## Apparent current exponent of a self-heated solder joint

> If life is $t=C\,j^{-n}\exp(E_a/kT)$ and the joint sits $\Delta$ above ambient, a fit of $\ln t$ against $\ln j$ at fixed ambient that ignores the heating has the local exponent
>
> $$n_{\rm app}=n+S,\qquad S=\frac{2E_a\,\Delta\,(1+\alpha\Delta)}{kT^2}.$$

**At "local exponent".** The definition is $n_{\rm app}=-\,d\ln t/d\ln j$, taken at fixed ambient temperature $T_a$. The quantities $C$, $n$ and $E_a$ are constants, and $T=T_a+\Delta$ is the absolute temperature of the joint, taken as uniform. Current enters the life twice: directly through $j^{-n}$, and through $T$. Since $d(1/T)=-d\Delta/T^2$,

$$n_{\rm app}=n+\frac{E_a}{kT^2}\,\frac{d\Delta}{d\ln j}.$$

The square of the true joint temperature comes from this derivative.

**At "sits $\Delta$ above ambient".** The remaining derivative needs a heat balance. Let the current path have cross-section $A$ and resistance $R_a(1+\alpha\Delta)$, where $R_a$ and $\alpha$ refer to ambient. All of this resistance is at the joint temperature, and a constant thermal resistance $R_\theta$ leads to ambient. In the steady state

$$\Delta=w(1+\alpha\Delta),\qquad w=R_\theta R_aA^2j^2,\qquad \Delta=\frac{w}{1-\alpha w}.$$

Here $w$ is the rise that the ambient resistance alone would give. With $\alpha>0$, a positive steady rise requires $\alpha w<1$.

**At the factor $2(1+\alpha\Delta)$.** Take the logarithm of the balance and differentiate:

$$\frac{d\Delta}{\Delta}=2\,d\ln j+\frac{\alpha\,d\Delta}{1+\alpha\Delta}
\quad\Longrightarrow\quad
\frac{d\Delta}{d\ln j}=2\Delta(1+\alpha\Delta).$$

The 2 comes from $j^2$. The bracket comes from feedback: a warmer path has a larger resistance and heats itself further. Insertion into the first comment gives $S$.

### The question

Take a model Ni-barrier Sn-Ag joint at $T_a=$ 400 K and $j=$ 10⁴ A/cm². Its assumed parameters are $n=$ 2, $E_a=$ 0.9 eV, $\alpha=$ 0.004 K⁻¹, $A=$ 0.01 mm², $R_a=$ 0.05 Ω and $R_\theta=$ 400 K/W. All numerical results below belong to this model.

In which direction, and by how much, does $S$ respond to each of these changes, made separately from the starting state?

1. The current density is multiplied by 1.2.
2. The thermal resistance is halved at the same current density.
3. The thermal resistance is halved and the current density is multiplied by $\sqrt2$.
4. The ambient temperature is raised by 20 K at the same current density.

**At the starting state.** The balance gives $w=$ 20 K and $\Delta=$ 21.7 K, so $T=$ 422 K. The heating adds $S=$ 2.78 to the true exponent, and the fit reports $n_{\rm app}=$ 4.78.

### The answers

**At change 1: more current.** *Reasoning.* The rise $\Delta$ and the feedback bracket both grow, which raises $S$. The denominator $T^2$ grows too, which lowers it. For a small increase $d\Delta$, the factor $\Delta$ gains the fraction $d\Delta/\Delta$, while $T^2$ gains $2\,d\Delta/T$. The first is larger when $T>2\Delta$, that is, when $\Delta<T_a$. This holds here, so $S$ rises.

*Calculation.* The logarithmic derivative of $S$ is

$$\frac{d\ln S}{d\ln j}=2(1+\alpha\Delta)\left[1+\frac{\alpha\Delta}{1+\alpha\Delta}-\frac{2\Delta}{T}\right]
=\frac{2\,(T_a-\Delta+2\alpha T_a\Delta)}{T}.$$

Its starting value is 2.12. Used as a constant power, it predicts that $S$ is multiplied by 1.47. The full balance gives $\Delta=$ 32.5 K and a factor of 1.48.

**At change 2: better cooling.** *Reasoning.* With $T_a$, $\alpha$ and $E_a$ fixed, $S$ depends on current and cooling through $w$ alone. Since $w\propto R_\theta j^2$, halving $R_\theta$ acts on $S$ like dividing $j$ by $\sqrt2$. Hence $S$ falls. The rise itself falls to less than half, because the feedback factor $1/(1-\alpha w)$ shrinks along with $w$.

*Calculation.* The power found under change 1 predicts a factor of $2^{-(d\ln S/d\ln j)/2}=$ 0.479. The full balance gives $\Delta=$ 10.4 K and a factor of 0.485.

**At change 3: better cooling spent on current.** *Reasoning.* The product $R_\theta j^2$ is unchanged. So are $w$, $\Delta$ and $T$, and therefore $S$ does not respond.

*Calculation.* The new $w$ is $\tfrac12(\sqrt2)^2w=w$, which leaves $S=$ 2.78. Life does respond: its Arrhenius factor is unchanged, but $j^{-n}$ multiplies it by $2^{-n/2}=$ 0.500. An unchanged apparent exponent therefore does not imply an unchanged life.

**At changes 1 to 3.** The heating contribution $S$ is plotted against current density for $R_\theta=$ 400 K/W and for half that value, with $T_a=$ 400 K and the other model parameters held fixed. More current raises $S$ along either curve, and better cooling lowers it at the same current; on the lower curve, $S$ regains its starting value when $j$ is $\sqrt2$ times the starting current density.

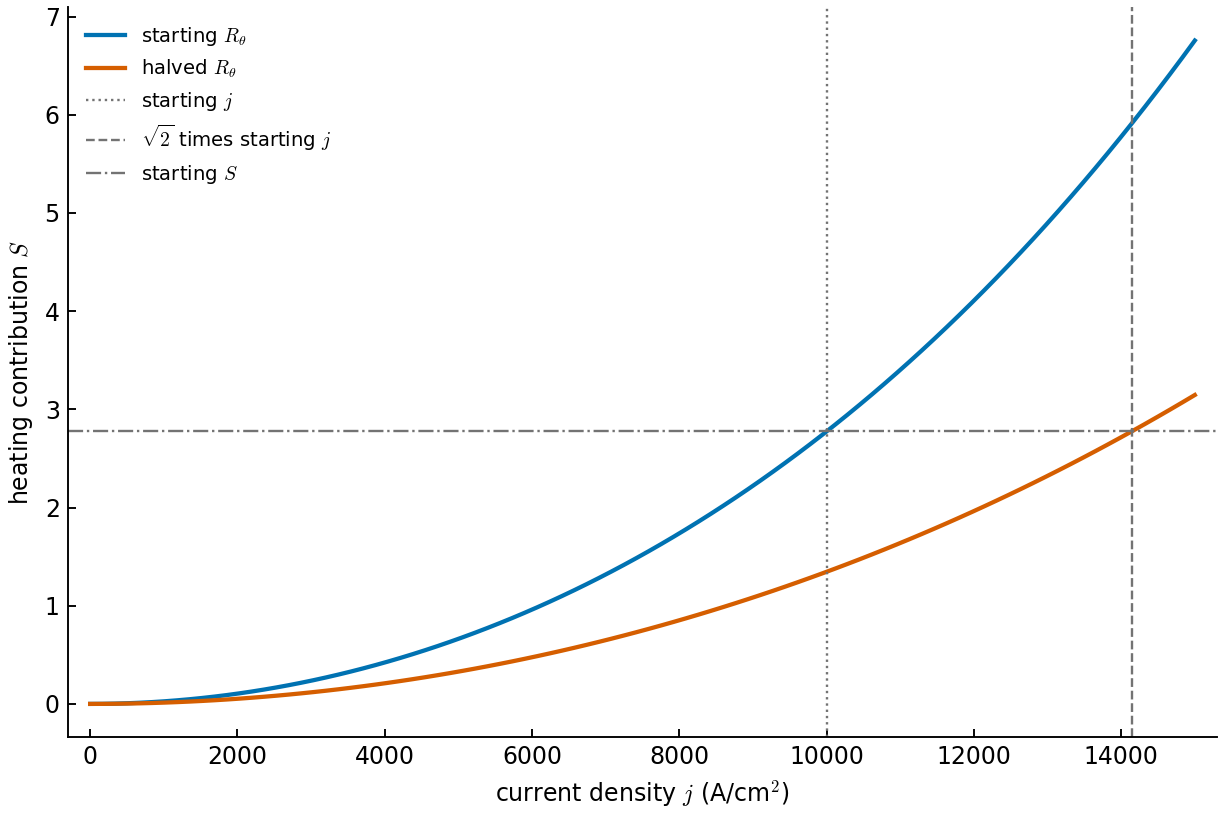

**At change 4: hotter ambient.** *Reasoning.* Two effects compete. A hotter path has more resistance, so $\Delta$ grows by the fraction $\alpha$ per kelvin of ambient. The joint is also hotter, and $T^2$ grows by at least the fraction $2/T$ per kelvin. At the start $\alpha=$ 0.004 K⁻¹ lies below $2/T=$ 0.00474 K⁻¹, so $S$ begins to fall.

*Calculation.* Let ambient rise by $\delta$, while $R_a$ and $\alpha$ keep their old reference temperature. The new rise $\Delta'$ obeys

$$\Delta'=w\,[1+\alpha(\delta+\Delta')]\quad\Longrightarrow\quad \Delta'=(1+\alpha\delta)\Delta.$$

Referred to the new ambient, the resistance coefficient is $\alpha'=\alpha/(1+\alpha\delta)$. Thus $\alpha'\Delta'=\alpha\Delta$, and the feedback bracket stays the same. The new joint temperature is $T'=T+\delta(1+\alpha\Delta)$, so

$$\frac{S'}{S}=(1+\alpha\delta)\left(\frac{T}{T'}\right)^2,\qquad
\left.\frac{d\ln S'}{d\delta}\right|_{\delta=0}=\frac{\alpha(T_a-\Delta)-2}{T}.$$

The ratio is 0.977: $S$ falls even though the rise grows to 23.5 K. The derivative also gives the condition for the opposite sign: $S$ would begin to rise if $\alpha(T_a-\Delta)$ exceeded 2.

**At the four results together.**

| State | $\Delta$ (K) | $S$ | $n_{\rm app}$ |
|---|---:|---:|---:|
| Start | 21.7 | 2.78 | 4.78 |
| 1. More current | 32.5 | 4.11 | 6.11 |
| 2. Better cooling | 10.4 | 1.35 | 3.35 |
| 3. Better cooling, more current | 21.7 | 2.78 | 4.78 |
| 4. Hotter ambient | 23.5 | 2.71 | 4.71 |

**At "fit", once more.** A line through two currents gives the average of $n_{\rm app}$ over $\ln j$ between them. For currents $j$ and $fj$, with joint temperatures $T_1$ and $T_2$, the life law gives directly

$$n_{\rm fit}=n+\frac{E_a}{k\ln f}\left(\frac1{T_1}-\frac1{T_2}\right).$$

Between the starting state and change 1 this is 5.39, which lies between the two local exponents. If each life is first multiplied by $\exp(-E_a/kT)$ with its own joint temperature, what remains is $Cj^{-n}$, and the slope returns the true $n$.